\section*{Separating a fluorine end point from an electron-temperature drift}

A capacitive fluorocarbon plasma is monitored by actinometry: the intensity of the F line at 703.7 nm is divided by that of the Ar line at 750.4 nm. At end point both the fluorine density and the electron temperature change. The task is to find, from the readings below, the difference of the two excitation thresholds and the factor by which the density ratio $n_{\mathrm F}/n_{\mathrm{Ar}}$ really changes.

\subsection*{Signal model}

Let $T$ be the electron temperature times Boltzmann's constant, quoted in eV. The electrons are Maxwellian. Each line $j$ is excited by electron impact on ground-state atoms, and each excitation yields a fixed mean number of detected photons. The model cross section is $\sigma_j(1-E_j/\varepsilon)$ for electron energy $\varepsilon$ above the threshold $E_j$, and zero below it. Averaging cross section times speed over the Maxwellian gives
\begin{equation}
k_j=\int_{E_j}^{\infty}\sigma_j\left(1-\frac{E_j}{\varepsilon}\right)\sqrt{\frac{2\varepsilon}{m_e}}\;
\frac{2\sqrt{\varepsilon}}{\sqrt{\pi}\,T^{3/2}}\,e^{-\varepsilon/T}\,d\varepsilon
=\sigma_j\sqrt{\frac{8T}{\pi m_e}}\;e^{-E_j/T}.
\end{equation}
Both coefficients have the same power of $T$ in front, so it cancels in their ratio. The electron density cancels in the intensity ratio too.

The monitor divides the intensity ratio by a constant fixed at a calibration temperature $T_0$. Write $r=n_{\mathrm F}/n_{\mathrm{Ar}}$ for the true density ratio, $y$ for the apparent one, and $\Delta E=E_{\mathrm F}-E_{\mathrm{Ar}}$. Then
\begin{equation}
y=r\,\exp\left[\Delta E\left(\frac1{T_0}-\frac1T\right)\right],
\qquad
\left(\frac{\partial\ln y}{\partial\ln T}\right)_{r}=\frac{\Delta E}{T}.
\end{equation}
For $\Delta E>0$, a rise in $T$ therefore looks like a rise in fluorine.

\subsection*{Readings}

All readings and error sizes here are made up for this exercise. In a reference run, $r$ is held constant while $T$ is varied:

\begin{center}
\begin{tabular}{lccccc}
$T$ (eV) & 2.5 & 3.0 & 3.5 & 4.0 & 4.5\\
$y$ & 1.476 & 1.593 & 1.706 & 1.772 & 1.846
\end{tabular}
\end{center}

In the etch run, the readings before and after end point are
\begin{align}
T_1&=3.0\ \mathrm{eV}, & y_1&=1.612,\\
T_2&=3.5\ \mathrm{eV}, & y_2&=1.934.
\end{align}

Each $y$ has an independent relative error of standard deviation $\sigma=0.5\%$, and each $T$ one of standard deviation $\tau=1\%$. In addition, all temperature readings share one unknown scale factor $1+g$, where $g$ has standard deviation $\gamma=5\%$. All these errors have zero mean and are independent of one another. They are carried to first order.

\subsection*{Step 1: the threshold difference}

Set $u_i=1/T_i$ and $\ell_i=\ln y_i$ for the five reference readings. At constant $r$ the model is a straight line,
\begin{equation}
\ell_i=b-\Delta E\,u_i,\qquad b=\ln r+\frac{\Delta E}{T_0}.
\end{equation}
A wrong calibration constant shifts $b$ and leaves the slope alone, so $T_0$ need not be known. Unweighted least squares gives
\begin{equation}
\Delta E=-\frac{1}{S}\sum_i(u_i-\bar u)\,\ell_i,
\qquad S=\sum_i(u_i-\bar u)^2 .
\end{equation}
With $\bar u=0.298\ \mathrm{eV^{-1}}$ and $S=0.0198\ \mathrm{eV^{-2}}$,
\begin{equation}
\Delta E=1.26\ \mathrm{eV}.
\end{equation}

\subsection*{Step 2: the true change at end point}

Between $T_1$ and $T_2$ the local slope $\Delta E/T$ changes, so it is integrated. At fixed $r$, the temperature alone contributes
\begin{equation}
\int_{T_1}^{T_2}\frac{\Delta E}{T}\,\frac{dT}{T}
=\Delta E\left(\frac1{T_1}-\frac1{T_2}\right)=0.0599
\end{equation}
to $\ln y$. The true factor $s=r_2/r_1$ follows by subtraction:
\begin{equation}
\ln s=\ln\frac{y_2}{y_1}-\Delta E\left(\frac1{T_1}-\frac1{T_2}\right),
\qquad s=1.13.
\end{equation}
The apparent factor is $y_2/y_1=1.20$. Of its logarithm, 33\% comes from the temperature and the rest from the density ratio.

How far would $y$ have risen at end point if only the temperature had changed? The plot shows $y$ against $T$ at the constant density ratios $r_1$ and $r_2$, with $\Delta E$ fixed at 1.26 eV and each curve drawn through its etch-run reading. Along the lower curve, $y$ rises from 1.612 at $T_1$ to only 1.71 at $T_2$; the remaining step to the upper curve is the true factor $s$.

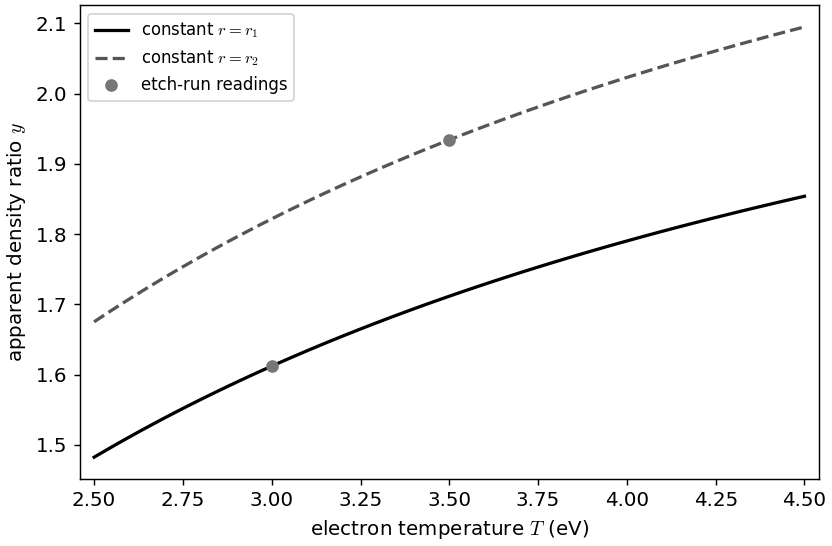

\subsection*{Step 3: independent errors}

Let $e_i$ and $t_i$ be the relative errors of $y_i$ and $T_i$. A temperature read too high by the fraction $t_i$ makes $u_i$ too small by $u_it_i$. Relative to the line drawn through the \emph{read} values of $u$, the reading $\ell_i$ is thus displaced by
\begin{equation}
\eta_i=e_i-\Delta E\,u_i\,t_i .
\end{equation}
Putting this displacement into the slope formula gives
\begin{equation}
\delta(\Delta E)=-\frac1S\sum_i(u_i-\bar u)\,\eta_i,
\end{equation}
and, because the errors are independent,
\begin{equation}
\sigma_{\Delta E}^2=\frac1{S^2}\sum_i(u_i-\bar u)^2
\left[\sigma^2+(\Delta E\,u_i\,\tau)^2\right].
\end{equation}
The result is $\sigma_{\Delta E}=0.046$ eV. As a check on the straight line, every residual of the fit is smaller than the standard deviation of its $\eta_i$.

For the end-point factor, differentiate $\ln s$ with respect to each quantity that enters it:
\begin{equation}
\delta\ln s=e_2-e_1-\left(\frac1{T_1}-\frac1{T_2}\right)\delta(\Delta E)
+\frac{\Delta E}{T_1}\,t_1-\frac{\Delta E}{T_2}\,t_2 .
\end{equation}
Here the subscripts 1 and 2 refer to the etch run, whose errors are independent of those in the reference run. Hence
\begin{equation}
\sigma_{\ln s}^2=2\sigma^2
+\left(\frac1{T_1}-\frac1{T_2}\right)^2\sigma_{\Delta E}^2
+\tau^2\,\Delta E^2\left(\frac1{T_1^2}+\frac1{T_2^2}\right).
\end{equation}
The square roots of the three terms are:
\begin{itemize}
\item intensity readings of the etch run: 0.71\%;
\item threshold difference from the reference run: 0.22\%;
\item temperature readings of the etch run: 0.55\%.
\end{itemize}
The intensity readings contribute most and the threshold difference least. Together they give $\sigma_{\ln s}=0.92\%$.

\subsection*{Step 4: the shared temperature scale}

Suppose every temperature is read as $T'=(1+g)T$. Since $\Delta E/T=(1+g)\Delta E/T'$, the fit returns $\Delta E'=(1+g)\Delta E$. The temperature correction, however, is
\begin{equation}
\Delta E'\left(\frac1{T_1'}-\frac1{T_2'}\right)
=\Delta E\left(\frac1{T_1}-\frac1{T_2}\right).
\end{equation}
The scale factor cancels in $s$ but stays in $\Delta E$. The total standard error of the threshold difference is therefore
\begin{equation}
\sqrt{\sigma_{\Delta E}^2+(\gamma\,\Delta E)^2}=0.078\ \mathrm{eV}.
\end{equation}
This cancellation requires the same scale factor in both runs.

\subsection*{Answer}

\begin{align}
E_{\mathrm F}-E_{\mathrm{Ar}}&=(1.26\pm 0.08)\ \mathrm{eV},\\
\frac{r_2}{r_1}&=1.130\pm 0.010.
\end{align}
The logarithm of the true factor lies 13 standard errors above zero, so within this model the readings show a real rise of the fluorine-to-argon density ratio at end point, smaller than the apparent one.